# Trap occupation under a minority-carrier injection pulse

## Result

The p-type base of an n⁺p silicon diode contains a deep level that captures electrons, the minority carriers, and holes. Let $f$ be the fraction of these traps occupied by an electron, $c_n$ and $c_p$ the capture coefficients (volume per time), and $n$ and $p$ the carrier densities in the probed region during the pulse. With

$$a=c_n n,\qquad b=c_p p,\qquad k=a+b,$$

a trap that is empty of electrons when the pulse starts has, after a pulse of length $t$,

$$f(t)=\frac{a}{k}\left(1-e^{-kt}\right).$$

The plateau is $c_n n/(c_n n+c_p p)$ and the approach rate is $c_n n+c_p p$. The unfilled fraction is

$$1-f=\frac{b}{k}+\frac{a}{k}e^{-kt}.$$

Both terms are positive, so nearly complete filling needs two conditions: $c_n n\gg c_p p$ and $kt\gg1$.

**Premises.** The densities $n$ and $p$ are uniform and constant during the pulse. Emission is neglected during the pulse, which requires $e_p\ll c_n n$ and $e_n\ll c_p p$ for the hole and electron emission rates. After the pulse, electron emission empties the traps completely, and the capacitance change is taken as linear in the released charge. The DLTS amplitude, divided by its value for complete filling at the same acceptor density, then equals $f(t)$. This normalised amplitude is called the signal.

## Response to a changed condition

Write $s=a/k$, $x=kt$ and $\varphi=x/(e^x-1)$. The relative response to a quantity $y$ is $R_y=\partial\ln f/\partial\ln y$, with the other quantities held fixed:

| Quantity raised | Relative response | Sign |
|---|---|---|
| electron density $n$ | $R_n=1-s+s\varphi$ | positive |
| hole density $p$ | $R_p=-(1-s)(1-\varphi)$ | negative |
| pulse length $t$ | $R_t=\varphi$ | positive |

Additional holes therefore speed up the approach to the plateau and still lower the signal at every pulse length $t>0$.

## Proof

Electron capture fills empty traps and hole capture empties filled ones:

$$\frac{df}{dt}=a(1-f)-bf=a-kf.$$

Multiplication by $e^{kt}$ gives $d(fe^{kt})/dt=ae^{kt}$. Integration from $0$ to $t$ with initial occupation $f_0$ gives

$$f(t)=\frac{a}{k}+\left(f_0-\frac{a}{k}\right)e^{-kt},$$

which is the stated result for $f_0=0$.

For the responses, take the logarithm:

$$\ln f=\ln a-\ln k+\ln(1-e^{-kt}).$$

The last term has the derivative $x e^{-x}/(1-e^{-x})=\varphi$ with respect to $\ln x$. Since $\partial\ln k/\partial\ln a=s$ and $\partial\ln k/\partial\ln b=1-s$,

$$R_n=1-s+s\varphi,\qquad R_p=-(1-s)+(1-s)\varphi,\qquad R_t=\varphi.$$

For $x>0$, $e^x-1>x$, so $0<\varphi<1$. With $0<s<1$ this fixes all three signs. $\square$

## Question

A model diode has assumed capture coefficients $c_n=$ 10⁻⁷ cm³/s and $c_p=$ 10⁻⁹ cm³/s. During the reference pulse $n=$ 2 × 10¹⁴ cm⁻³ and $p=$ 10¹⁶ cm⁻³, and the pulse lasts 40 ns. How does the signal, that is, the normalised DLTS amplitude $f$, respond to each of these changes, made separately?

- **A.** The electron density is doubled at fixed hole density.
- **B.** The hole density is doubled at fixed electron density.
- **C.** Both densities are doubled.
- **D.** The pulse length is doubled.
- **E.** The electron density is raised by a factor of 100 at fixed acceptor density $N_A$.

The base is taken as neutral during the pulse, with fully ionised acceptors and negligible trap charge, so $p=N_A+n$. In A, B and C the acceptor density is adjusted to give the stated carrier densities, and each amplitude is normalised to complete filling at the adjusted acceptor density.

## Answer by reasoning

**A: the signal rises, by less than a factor of 2.** Electron capture becomes faster, but it acts on a supply of empty traps that shrinks sooner. Since $1-s<R_n<1$, integration over $\ln n$ places the signal ratio between its long-pulse limit $2k/(k+a)$ and its short-pulse limit 2.

**B: the signal falls.** The traps start empty, so the initial slope $df/dt=a$ does not contain $p$. Holes act once electrons have been captured, and then they remove them. Since $-(1-s)<R_p<0$, the ratio lies between the long-pulse limit $k/(k+b)$ and the short-pulse limit 1.

**C and D: the signal rises, equally in both cases.** Doubling both densities leaves the plateau $a/k$ unchanged and doubles $k$. Doubling the pulse length also doubles $kt$ at the same plateau. The common ratio is

$$\frac{1-e^{-2x}}{1-e^{-x}}=1+e^{-x},$$

which runs from 2 for short pulses to 1 for long ones.

**E: the signal rises, but stays below a ceiling set by the trap.** Injection now brings in holes too. Neutrality gives $d\ln p/d\ln n=n/p<1$, so the total response is

$$R_n+\frac{n}{p}R_p>R_n+R_p=\varphi>0.$$

Because $p>n$, the plateau obeys

$$\frac{c_n n}{c_n n+c_p p}<\frac{c_n}{c_n+c_p}.$$

Stronger injection cannot carry the signal past this value.

## Answer by calculation

The reference rates are $a=$ 2.00 × 10⁷ s⁻¹ and $b=$ 1.00 × 10⁷ s⁻¹. They give $k=$ 3.00 × 10⁷ s⁻¹, $x=$ 1.20 and a plateau of 0.667. The reference occupation is $f=$ 0.466.

The relative responses at this point are $R_n=$ 0.678, $R_p=$ −0.161 and $R_t=$ 0.517. Each is the percentage change of the signal per one percent rise of the quantity, to first order.

For the doublings, the full formula gives:

| Change | New $f$ | Ratio to reference | Short-pulse limit | Long-pulse limit |
|---|---|---|---|---|
| A: $n$ doubled | 0.692 | 1.48 | 2 | 1.20 |
| B: $p$ doubled | 0.399 | 0.857 | 1 | 0.750 |
| C: $n$ and $p$ doubled | 0.606 | 1.30 | 2 | 1 |
| D: $t$ doubled | 0.606 | 1.30 | 2 | 1 |

Each ratio lies between its two limits, and C and D agree.

The signal $f$ is plotted against the pulse length $t$ for the reference densities $n=$ 2 × 10¹⁴ cm⁻³ and $p=$ 10¹⁶ cm⁻³ and for the doublings A, B and C, with $c_n=$ 10⁻⁷ cm³/s and $c_p=$ 10⁻⁹ cm³/s held fixed. Doubling $n$ steepens the initial rise and lifts the plateau, whereas doubling $p$ leaves the initial slope unchanged and lowers the plateau. With both densities doubled, the signal approaches the reference plateau twice as fast.

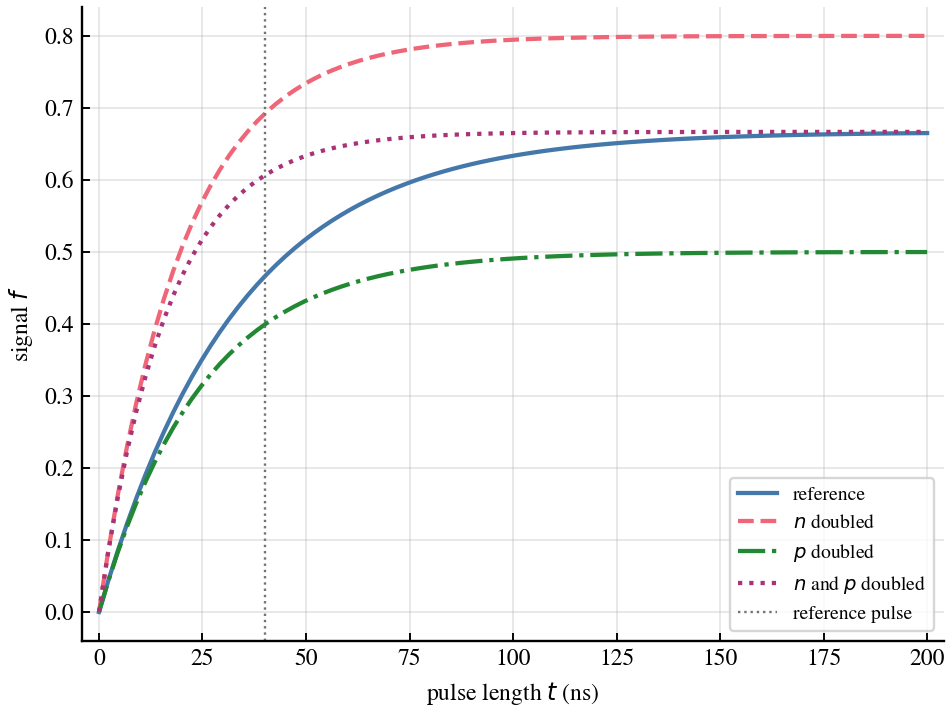

For E, the acceptor density is $N_A=p-n=$ 9.80 × 10¹⁵ cm⁻³. The raised injection gives $n=$ 2.00 × 10¹⁶ cm⁻³ and $p=$ 2.98 × 10¹⁶ cm⁻³. The occupation becomes 0.9853, below the ceiling $c_n/(c_n+c_p)=$ 0.9901.

The changes also separate the two causes of an incomplete signal. In the reference state, the plateau leaves the fraction $b/k=$ 0.333 unfilled however long the pulse lasts. The finite pulse leaves a further $(a/k)e^{-x}=$ 0.201. Lengthening the pulse removes the second part; removing the first requires a larger ratio $c_n n/(c_p p)$.